# Coherent synthesis of a periodic image and the flipping of field zeros

## Problem

A one-dimensional image of period $p$ is prescribed as

$$I(\theta)=\sum_{m=-N}^{N}c_m e^{im\theta},\qquad \theta=\frac{2\pi x}{p},\qquad c_{-m}=c_m^*,$$

with $N\ge 1$, $c_N\neq 0$ and $I(\theta)>0$ for every real $\theta$.

- **(a)** Show that $I$ is the squared modulus of a coherent field with the $N+1$ consecutive orders $0,\dots,N$.
- **(b)** Count the spectra that give this image, up to a global phase, and find the condition under which there are $2^N$.
- **(c)** Solve the case $N=1$ in closed form.
- **(d)** Evaluate it for a two-order image of a dense grating of 90 nm pitch under tilted ArF light.

## Premises and conventions

The light is monochromatic, with time factor $e^{-i\omega t}$, and comes from one direction. The electric field is parallel to the grating lines, so the fields of all orders are parallel and add as scalars. Intensity means the squared modulus of the field in the focal plane. The order amplitudes $a_n$ are free complex numbers. With $z=e^{i\theta}$ the field is

$$E(x)=e^{i\kappa x}A(z),\qquad A(z)=\sum_{n=0}^{N}a_nz^n ,$$

where $\kappa$ is the transverse wave number of order 0. The carrier $e^{i\kappa x}$ has unit modulus, so $|E|^2=|A|^2$. A star denotes complex conjugation. The *mirror image* of a nonzero number $\zeta$ is $1/\zeta^*$, its reflection in the unit circle. The order window $0,\dots,N$ is held fixed in the count.

## Solution to (a): existence

**Step 1: from the image to a polynomial.** Define

$$Q(z)=z^N\sum_{m=-N}^{N}c_mz^m=\sum_{k=0}^{2N}c_{k-N}z^k .$$

Its leading coefficient is $c_N\ne0$, so it has $2N$ zeros, counted with multiplicity. Its constant term is $Q(0)=c_N^*\neq0$, so none of them is at the origin. On the unit circle $Q=z^NI$, which does not vanish because $I>0$. Hence no zero lies on the circle.

**Step 2: the zeros form mirror pairs.** Since $c_{k-N}^*=c_{N-k}$,

$$z^{2N}\left[Q(1/z^*)\right]^*=\sum_{k=0}^{2N}c_{N-k}\,z^{2N-k}=Q(z),$$

where the last equality renames $2N-k$ as $k$. Let $\zeta$ be a zero of multiplicity $m$, so that $Q(z)=(z-\zeta)^mR(z)$ with $R(\zeta)\ne0$. Inserting this on the left gives

$$Q(z)=z^{2N-m}(1-\zeta^*z)^m\left[R(1/z^*)\right]^* .$$

At $z=1/\zeta^*$ the last factor equals $[R(\zeta)]^*\neq0$. The mirror image $1/\zeta^*$ is therefore a zero of the same multiplicity $m$. Mirroring exchanges the inside and the outside of the circle, so $N$ zeros $\zeta_1,\dots,\zeta_N$ lie inside, and their mirror images are the $N$ zeros outside:

$$Q(z)=c_N\prod_{j=1}^{N}(z-\zeta_j)\left(z-\frac1{\zeta_j^*}\right).$$

**Step 3: each pair is a squared modulus.** On the circle $1/z=z^*$, and therefore

$$z-\frac1{\zeta_j^*}=-\frac{z}{\zeta_j^*}\left(\frac1z-\zeta_j^*\right)=-\frac{z}{\zeta_j^*}\,(z-\zeta_j)^* .$$

Insert this into $Q$ and divide by $z^N$:

$$I=K\prod_{j=1}^{N}|z-\zeta_j|^2,\qquad K=c_N\prod_{j=1}^{N}\left(-\frac1{\zeta_j^*}\right).$$

At any point of the circle both $I$ and the product are positive, so the constant $K$ is real and positive. The field polynomial

$$A(z)=\sqrt K\prod_{j=1}^{N}(z-\zeta_j)$$

has degree $N$ and satisfies $|A|^2=I$ on the circle. Expanding it gives the amplitudes $a_0,\dots,a_N$. This proves (a).

## Solution to (b): zero flips and their number

**Step 4: a flip leaves the image unchanged.** Replace one factor $z-\zeta_j$ by $1-\zeta_j^*z$. This moves the zero from $\zeta_j$ to $1/\zeta_j^*$. On the circle

$$|1-\zeta_j^*z|=|z|\,|z^*-\zeta_j^*|=|z-\zeta_j| ,$$

so $|A|^2$ keeps its value at every $x$. The degree stays $N$ because $\zeta_j\neq0$, and the field uses the same order window.

**Step 5: every solution arises by flips.** Let $A$ be any polynomial of degree at most $N$ with $|A|^2=I$ on the circle. The coefficient of $e^{iN\theta}$ in $|A|^2$ is $a_Na_0^*$, since this is the one product of amplitudes whose indexes differ by $N$. Thus $a_Na_0^*=c_N\neq0$. So $A$ has degree $N$ and no zero at the origin. Define

$$A^\#(z)=z^N\left[A(1/z^*)\right]^*=\sum_{n=0}^{N}a_n^*z^{N-n}.$$

If $A=a_N\prod_j(z-\xi_j)$, then $A^\#=a_N^*\prod_j(1-\xi_j^*z)$. The zeros of $A^\#$ are thus the mirror images of those of $A$, with equal multiplicities. On the circle $AA^\#=z^N|A|^2=Q$. Two polynomials that agree at infinitely many points are identical, so

$$Q(z)=A(z)\,A^\#(z)\quad\text{for all }z .$$

Let $\eta_1,\dots,\eta_L$ be the *different* zeros of $Q$ inside the circle, with multiplicities $m_1,\dots,m_L$ and $\sum_l m_l=N$. Suppose $A$ contains $\eta_l$ exactly $r_l$ times and $1/\eta_l^*$ exactly $s_l$ times. Then $A^\#$ contains $\eta_l$ exactly $s_l$ times, and the factorisation of $Q$ requires

$$r_l+s_l=m_l .$$

There are $m_l+1$ possible values $r_l=0,1,\dots,m_l$. Each is realised by flipping $m_l-r_l$ of the factors in the solution of (a).

A choice of all $r_l$ fixes the zeros of $A$, and hence $A$ up to a constant factor. The image fixes the modulus of this factor and leaves its phase free. Different choices give different sets of zeros, so they are not related by a global phase. The number of spectra is

$$\boxed{\,M=\prod_{l=1}^{L}(m_l+1)\,}$$

**Step 6: the condition for $2^N$.** For an integer $m\ge1$ the binomial expansion of $(1+1)^m$ starts with $1+m$, and for $m\ge2$ it has further positive terms. Hence $m+1\le2^m$, with equality exactly for $m=1$. Multiplying over $l$ gives $M\le2^N$, with equality exactly when every $m_l=1$:

$$\boxed{\,M=2^N\iff\text{the }2N\text{ zeros of }Q\text{ are distinct}\,}$$

In terms of one field polynomial, its $N$ zeros must be distinct and no two of them may be mirror images of each other. Distinctness alone does not suffice. For $N=2$ and field zeros $\eta$ and $1/\eta^*$, the polynomial $Q$ has $\eta$ as a double zero. Then $M=3$, because flipping both zeros restores the original pair.

## Solution to (c): two orders

Take the mean intensity as the unit, $c_0=1$, and place the origin of $x$ at an intensity maximum, so that $c_1>0$. With the contrast $C=2c_1$,

$$I(\theta)=1+C\cos\theta,\qquad 0<C<1 ,$$

where $C<1$ expresses strict positivity. Comparing coefficients with $|a_0+a_1z|^2$ gives

$$|a_0|^2+|a_1|^2=1,\qquad a_1a_0^*=\frac C2 .$$

The global phase is chosen so that $a_0>0$; the second equation then makes $a_1>0$. The two powers $a_0^2$ and $a_1^2$ have sum $1$ and product $C^2/4$, so they are the two roots of $t^2-t+C^2/4=0$:

$$t_\pm=\frac{1\pm\sqrt{1-C^2}}2 .$$

Since $C<1$, the roots differ, and there are two spectra:

$$(a_0,a_1)=(\sqrt{t_-},\sqrt{t_+})\quad\text{or}\quad(\sqrt{t_+},\sqrt{t_-}).$$

The field zero is $\zeta=-a_0/a_1$. It equals $-q$ in the first case and $-1/q$ in the second, with

$$q=\sqrt{\frac{t_-}{t_+}}=\frac{1-\sqrt{1-C^2}}C .$$

The second form follows from $\sqrt{t_-/t_+}=t_-/\sqrt{t_-t_+}$ and $\sqrt{t_-t_+}=C/2$. The flip exchanges the amplitudes of the two orders, in agreement with $M=2^1$.

## Solution to (d): numerical illustration

**Given data.** The vacuum wavelength is $\lambda$ = 193 nm, the pitch is $p$ = 90 nm, the numerical aperture is 1.35, and the prescribed contrast is $C$ = 0.8. The image medium has a refractive index $n_{\rm m}$ larger than the numerical aperture.

**Selection of the orders.** The tilt is chosen so that order $n$ has the transverse direction number

$$s_n=n_{\rm m}\sin\alpha_n=\left(n-\tfrac12\right)\frac{\lambda}{p},$$

where $\alpha_n$ is its angle to the optical axis. Orders 0 and 1 lie at $|s_n|=\lambda/(2p)$ = 1.07, inside the aperture. All other orders have $|s_n|\ge3\lambda/(2p)$ = 3.22, outside it. The image therefore has exactly two orders, and $N=1$.

**Spectra.** The formulas of (c) give:

| Spectrum | $a_0$ | $a_1$ | Power in order 0 | Field zero $\zeta$ |
|---|---|---|---|---|
| zero inside the circle | 0.447 | 0.894 | 0.200 | −0.500 |
| zero outside the circle | 0.894 | 0.447 | 0.800 | −2 |

**Image.** Both spectra give the maximum $(a_0+a_1)^2$ = 1.80 at $x=0$ and the minimum $(a_0-a_1)^2$ = 0.200 at $x=p/2$ = 45 nm, in units of the mean intensity.

**The fields differ.** At $x=0$ both polynomials equal $\sqrt{t_+}+\sqrt{t_-}$, so their phase difference is zero. At $x=p/4$ = 22.5 nm, where $z=i$, the phase of the first field exceeds that of the second by

$$\delta=\arctan\frac1q-\arctan q=\frac\pi2-2\arctan q ,$$

which is 36.9 degrees. The phase difference depends on $x$, so the two solutions are not related by a global phase.

Over one period the phase of $A$ advances by a full turn when the field zero lies inside the unit circle, whereas it swings to both sides and returns to its starting value when the zero lies outside. The curves show this phase against $x/p$ for the two spectra at the fixed contrast $C$ = 0.8, without the common carrier $e^{i\kappa x}$.

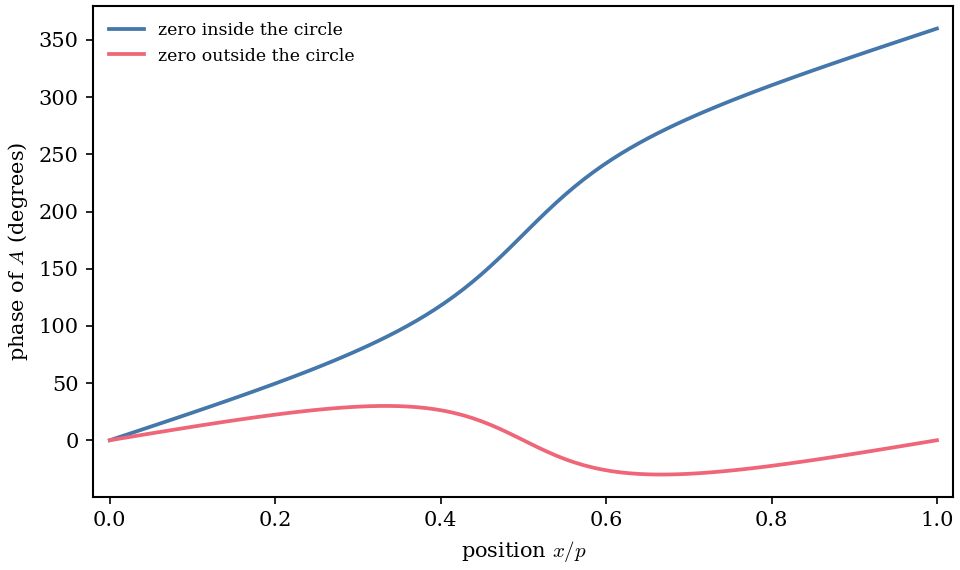

**Defocus.** Orders 0 and 1 have equal $|s_n|$ and hence the same axial wave number $(2\pi/\lambda)\sqrt{n_{\rm m}^2-\lambda^2/(4p^2)}$. In a homogeneous medium a shift of the observation plane multiplies both amplitudes by the same phase factor. The two spectra therefore give the same intensity in every such plane, and a focus series of this image cannot distinguish them.